\section*{Two-sided bounds on the secondary resistance of a disk electrode: margin comments}

\paragraph{Beside ``a flush disk with linear kinetics''.}
The electrolyte fills the half-space $z>0$ and has uniform conductivity $\kappa$. The disk $S$ of radius $a$ lies in the plane $z=0$, and the rest of that plane is insulating. Concentration is uniform, so the current density and the potential obey
\begin{equation}
\mathbf j=-\kappa\nabla\phi,\qquad \nabla\cdot\mathbf j=0 .
\label{eq:ohm}
\end{equation}
The counter electrode is at infinity, where $\phi\to0$ as $1/r$ and $|\mathbf j|$ falls as $1/r^2$. Its own kinetics is left out of the resistance.

Let $i=j_z(z=0)$ be the current density that leaves the disk, and let $V$ be the metal potential minus the equilibrium potential of the electrode reaction, on the scale of $\phi$. With a constant area resistance $r_{ct}\ge0$,
\begin{equation}
V-\phi=r_{ct}\,i\quad\text{on }S,\qquad I=\int_S i\,dA,\qquad R=\frac VI .
\label{eq:kin}
\end{equation}
In deposition $V$ and $i$ are both negative. Their ratio and all quadratic expressions below keep their values, so the positive sign is used throughout. The Wagner number is defined as $Wa=\kappa r_{ct}/a$.

\paragraph{Beside ``the dissipation equals $RI^2$''.}
For any admissible field $\mathbf J$ define
\begin{equation}
D[\mathbf J]=\frac1\kappa\int_{z>0}|\mathbf J|^2\,d^3r+r_{ct}\int_S J_z^2\,dA .
\label{eq:D}
\end{equation}
Admissible means five things: $\nabla\cdot\mathbf J=0$; $J_z=0$ on the insulator; total current $I$ through $S$; decay as $1/r^2$ at infinity; and growth at the rim of the disk, if any, as a power of the inverse distance smaller than one. If $r_{ct}>0$, $J_z$ is also square integrable on $S$. The true field $\mathbf j$ is taken to be of this class, with $\phi$ bounded.

Let $\mathbf u$ be a divergence-free field with the same decay, the same rim behaviour and $u_z=0$ on the insulator. Since $\nabla\cdot(\phi\mathbf u)=\mathbf u\cdot\nabla\phi$, the divergence theorem gives
\begin{equation}
\frac1\kappa\int\mathbf j\cdot\mathbf u\,d^3r
=-\int\nabla\cdot(\phi\,\mathbf u)\,d^3r
=\int_S\phi\,u_z\,dA .
\label{eq:green}
\end{equation}
The last sign is positive because the outward normal of the electrolyte at the disk is $-\hat{\mathbf z}$. Two other surfaces drop out. On a far hemisphere the integrand falls as $1/r^3$ while the area grows as $r^2$. On a thin tube of radius $\varepsilon$ around the rim, the area is proportional to $\varepsilon$ while $|\mathbf u|$ grows more slowly than $1/\varepsilon$.

Put $\mathbf u=\mathbf j$ in \eqref{eq:green} and add the kinetic term, with $r_{ct}i=V-\phi$ from \eqref{eq:kin}:
\begin{equation}
D[\mathbf j]=\int_S\phi\,i\,dA+\int_S(V-\phi)\,i\,dA=VI=RI^2 .
\label{eq:power}
\end{equation}

\paragraph{Beside ``the current divides so that dissipation is least''.}
Write an admissible field as $\mathbf J=\mathbf j+\mathbf w$. Both fields carry the current $I$, so $\int_S w_z\,dA=0$. Expanding the squares gives
\begin{equation}
D[\mathbf J]=D[\mathbf j]+2\left(\frac1\kappa\int\mathbf j\cdot\mathbf w\,d^3r+r_{ct}\int_S i\,w_z\,dA\right)+D[\mathbf w].
\end{equation}
By \eqref{eq:green} with $\mathbf u=\mathbf w$, and by \eqref{eq:kin}, the bracket is
\begin{equation}
\int_S\phi\,w_z\,dA+\int_S(V-\phi)\,w_z\,dA=V\int_S w_z\,dA=0 .
\end{equation}
Because $D[\mathbf w]\ge0$,
\begin{equation}
RI^2\le D[\mathbf J]\quad\text{for every admissible }\mathbf J .
\label{eq:min}
\end{equation}
The trial field need not be the gradient of a potential that satisfies the kinetic condition. It must conserve charge and carry the prescribed current. The proof includes $r_{ct}=0$, where $\phi=V$ on the disk.

\paragraph{Beside ``the potential of a current sheet follows by superposition''.}
A point source of current $dI$ on the insulating plane sends its current radially through hemispheres of area $2\pi s^2$, which gives the potential $dI/(2\pi\kappa s)$ at distance $s$. Its current has no normal component elsewhere on the plane. A sheet with density $i$ on $S$ therefore meets the insulating condition outside $S$, and its potential is
\begin{equation}
\phi(P)=\frac1{2\pi\kappa}\int_S\frac{i\,dA}{s}.
\label{eq:sheet}
\end{equation}
For $P$ on the disk, use polar coordinates $(s,\theta)$ centred at $P$. Then $dA/s=ds\,d\theta$, and the singularity disappears. Two opposite rays form one chord, so $\theta$ runs from $0$ to $\pi$ when the whole chord is integrated.

Let $P$ lie at distance $\rho$ from the centre, and measure $\theta$ from the outward radius through $P$. The chord has half-length
\begin{equation}
\ell(\theta)=\sqrt{a^2-\rho^2\sin^2\theta}.
\label{eq:chord}
\end{equation}
If $u$ is the distance along the chord from its midpoint, a point on it at distance $\rho'$ from the centre satisfies $a^2-\rho'^2=\ell^2-u^2$. This follows from the right triangle formed by the centre, the midpoint and the point.

\paragraph{Beside ``the primary resistance is $1/(4\kappa a)$''.}
Try $i=C/\sqrt{a^2-\rho^2}$ with constant $C$. By \eqref{eq:sheet} and the chord relation,
\begin{equation}
\phi(P)=\frac{C}{2\pi\kappa}\int_0^\pi d\theta\int_{-\ell}^{\ell}\frac{du}{\sqrt{\ell^2-u^2}}
=\frac{C}{2\pi\kappa}\,\pi\cdot\pi=\frac{\pi C}{2\kappa}.
\end{equation}
The inner integral is $\pi$ for every chord, so the disk is an equipotential and the trial density solves the problem with $r_{ct}=0$. Its total current is
\begin{equation}
I=2\pi C\int_0^a\frac{\rho\,d\rho}{\sqrt{a^2-\rho^2}}=2\pi Ca .
\end{equation}
Division gives the primary resistance
\begin{equation}
R_0=\frac{\pi C/(2\kappa)}{2\pi Ca}=\frac1{4\kappa a}.
\label{eq:primary}
\end{equation}

\paragraph{Beside ``take uniform current as the trial''.}
Now put $i=\bar\imath=I/(\pi a^2)$ on the disk. Each chord contributes its length $2\ell$ to \eqref{eq:sheet}:
\begin{equation}
\phi_u(\rho)=\frac{\bar\imath}{\pi\kappa}\int_0^\pi\sqrt{a^2-\rho^2\sin^2\theta}\;d\theta .
\end{equation}
The corresponding field $\mathbf J_u=-\kappa\nabla\phi_u$ is admissible: its growth at the rim is logarithmic. The divergence-theorem step used for \eqref{eq:green} applies to $\phi_u$ and $\mathbf J_u$ as well, so the ohmic dissipation is $\int_S\phi_u\bar\imath\,dA=I\langle\phi_u\rangle$, where the brackets denote the area average over the disk.

For this average set $m=\rho^2/a^2$, so that $2\rho\,d\rho/a^2=dm$. The integral over $m$ is elementary:
\begin{equation}
\int_0^1\sqrt{1-m\sin^2\theta}\;dm=\frac{2}{3}\,\frac{1-|\cos\theta|^3}{\sin^2\theta}.
\end{equation}
The two halves of the interval $0<\theta<\pi$ contribute equally. On the first half, cancel the factor $1-\cos\theta$:
\begin{equation}
\frac{1-\cos^3\theta}{1-\cos^2\theta}
=\frac{1+\cos\theta+\cos^2\theta}{1+\cos\theta}
=\cos\theta+\frac1{1+\cos\theta}.
\end{equation}
An antiderivative is $\sin\theta+\tan(\theta/2)$, which rises by $2$ between $0$ and $\pi/2$. Therefore
\begin{equation}
\langle\phi_u\rangle=\frac{\bar\imath a}{\pi\kappa}\cdot2\cdot\frac23\cdot2
=\frac{8\bar\imath a}{3\pi\kappa}=\frac{8I}{3\pi^2\kappa a}.
\label{eq:mean}
\end{equation}
The kinetic dissipation of the same trial is $r_{ct}\bar\imath^2\pi a^2=r_{ct}I^2/(\pi a^2)$. Inserting both parts in \eqref{eq:min} and dividing by $I^2$ gives the upper bound
\begin{equation}
R\le\frac{8}{3\pi^2\kappa a}+\frac{r_{ct}}{\pi a^2}.
\label{eq:upper}
\end{equation}

\paragraph{Beside ``the lower bound follows likewise''.}
Here the two parts of the true dissipation are bounded separately. Define
\begin{equation}
R_\Omega=\frac1{\kappa I^2}\int|\mathbf j|^2\,d^3r,\qquad
R_k=\frac{r_{ct}}{I^2}\int_S i^2\,dA,\qquad R=R_\Omega+R_k .
\end{equation}
The true secondary field is an admissible trial for the primary problem with the same current. Applying \eqref{eq:min} with $r_{ct}=0$, and then \eqref{eq:primary}, gives $R_\Omega\ge1/(4\kappa a)$. For the kinetic part, the Cauchy--Schwarz inequality gives
\begin{equation}
I^2=\left(\int_S1\cdot i\,dA\right)^2\le\pi a^2\int_S i^2\,dA,
\qquad\text{so}\qquad R_k\ge\frac{r_{ct}}{\pi a^2}.
\label{eq:cs}
\end{equation}
Addition of the two inequalities and use of \eqref{eq:upper} yield
\begin{equation}
\boxed{\;\frac1{4\kappa a}\le R-\frac{r_{ct}}{\pi a^2}\le\frac8{3\pi^2\kappa a}\;}
\label{eq:result}
\end{equation}
for every $r_{ct}\ge0$, and hence for every $Wa\ge0$.

The Wagner number $Wa$ is varied in the figure, which shows the bounded difference in \eqref{eq:result} multiplied by $\kappa a$, so that no other parameter remains. The curve is found numerically by minimizing $D$ over current densities that are polynomials in $\rho^2$. It rises from near the lower bound at small $Wa$ to the upper bound at large $Wa$.

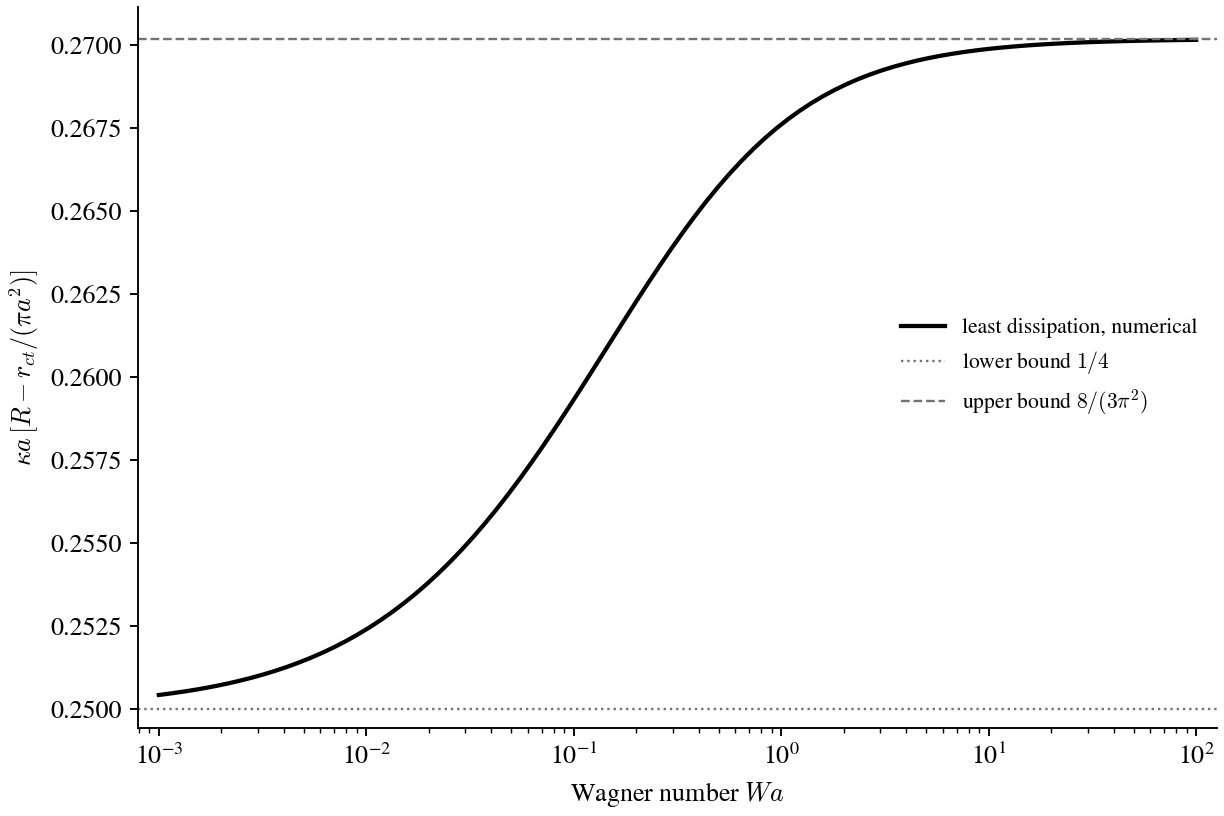

\paragraph{Beside ``the ohmic part''.}
The difference in \eqref{eq:result} contains more than ohmic dissipation when $r_{ct}>0$ and the current is nonuniform. By \eqref{eq:cs},
\begin{equation}
R-\frac{r_{ct}}{\pi a^2}=R_\Omega+\left(R_k-\frac{r_{ct}}{\pi a^2}\right)\ge R_\Omega .
\label{eq:excess}
\end{equation}
Together with $R_\Omega\ge1/(4\kappa a)$, this places $R_\Omega$ between the same two bounds. The words therefore hold in either sense. The ratio of the upper to the lower bound is $32/(3\pi^2)$, which leaves a gap of 8.1\% of the lower bound.

\paragraph{Beside ``a large Wagner number evens out the current''.}
The bounds also limit the nonuniformity. Let $\sigma$ be the root-mean-square deviation of $i$ over the disk, divided by $\bar\imath$. Expanding the square gives
\begin{equation}
\sigma^2=\frac{1}{\pi a^2}\int_S\left(\frac{i}{\bar\imath}-1\right)^2dA
=\frac{\pi a^2}{I^2}\int_S i^2\,dA-1 .
\end{equation}
For $r_{ct}>0$, the bracket in \eqref{eq:excess} is therefore $r_{ct}\sigma^2/(\pi a^2)$. It cannot exceed the upper bound in \eqref{eq:result} minus the lower bound on $R_\Omega$, so
\begin{equation}
\sigma^2\le\frac{\pi a^2}{r_{ct}}\left(\frac8{3\pi^2\kappa a}-\frac1{4\kappa a}\right)
=\frac1{Wa}\left(\frac8{3\pi}-\frac\pi4\right).
\label{eq:sigma}
\end{equation}
The right-hand side tends to zero as $Wa\to\infty$, which proves the statement in the mean-square sense.

\paragraph{Beside ``for example, a pad in a cobalt sulfate bath''.}
Take a circular pad of diameter 200 $\mu$m, flush with a wide insulating surface, in a model cobalt sulfate bath. The assumed conductivity is $\kappa=$ 5 S\,m$^{-1}$, and the assumed area resistance is $r_{ct}=$ 1 $\Omega$\,cm$^2$. The radius is $a=$ 100 $\mu$m, and $Wa=$ 5.

The uniform kinetic term is $r_{ct}/(\pi a^2)=$ 3183 $\Omega$. By \eqref{eq:result}, the remaining resistance lies between 500 $\Omega$ and 540 $\Omega$. The total is thus bracketed as
\begin{equation}
3683\ \Omega\le R\le 3723\ \Omega .
\end{equation}
The width of this interval is 1.1\% of its lower end, because the kinetic term enters both ends equally. At a mean current density of magnitude 50 A\,m$^{-2}$, the required $|V|$ lies between 5.79 mV and 5.85 mV. By \eqref{eq:sigma}, the root-mean-square deviation of the current density over the pad is at most 11\% of its mean. These values belong to the model bath with the two assumed parameters.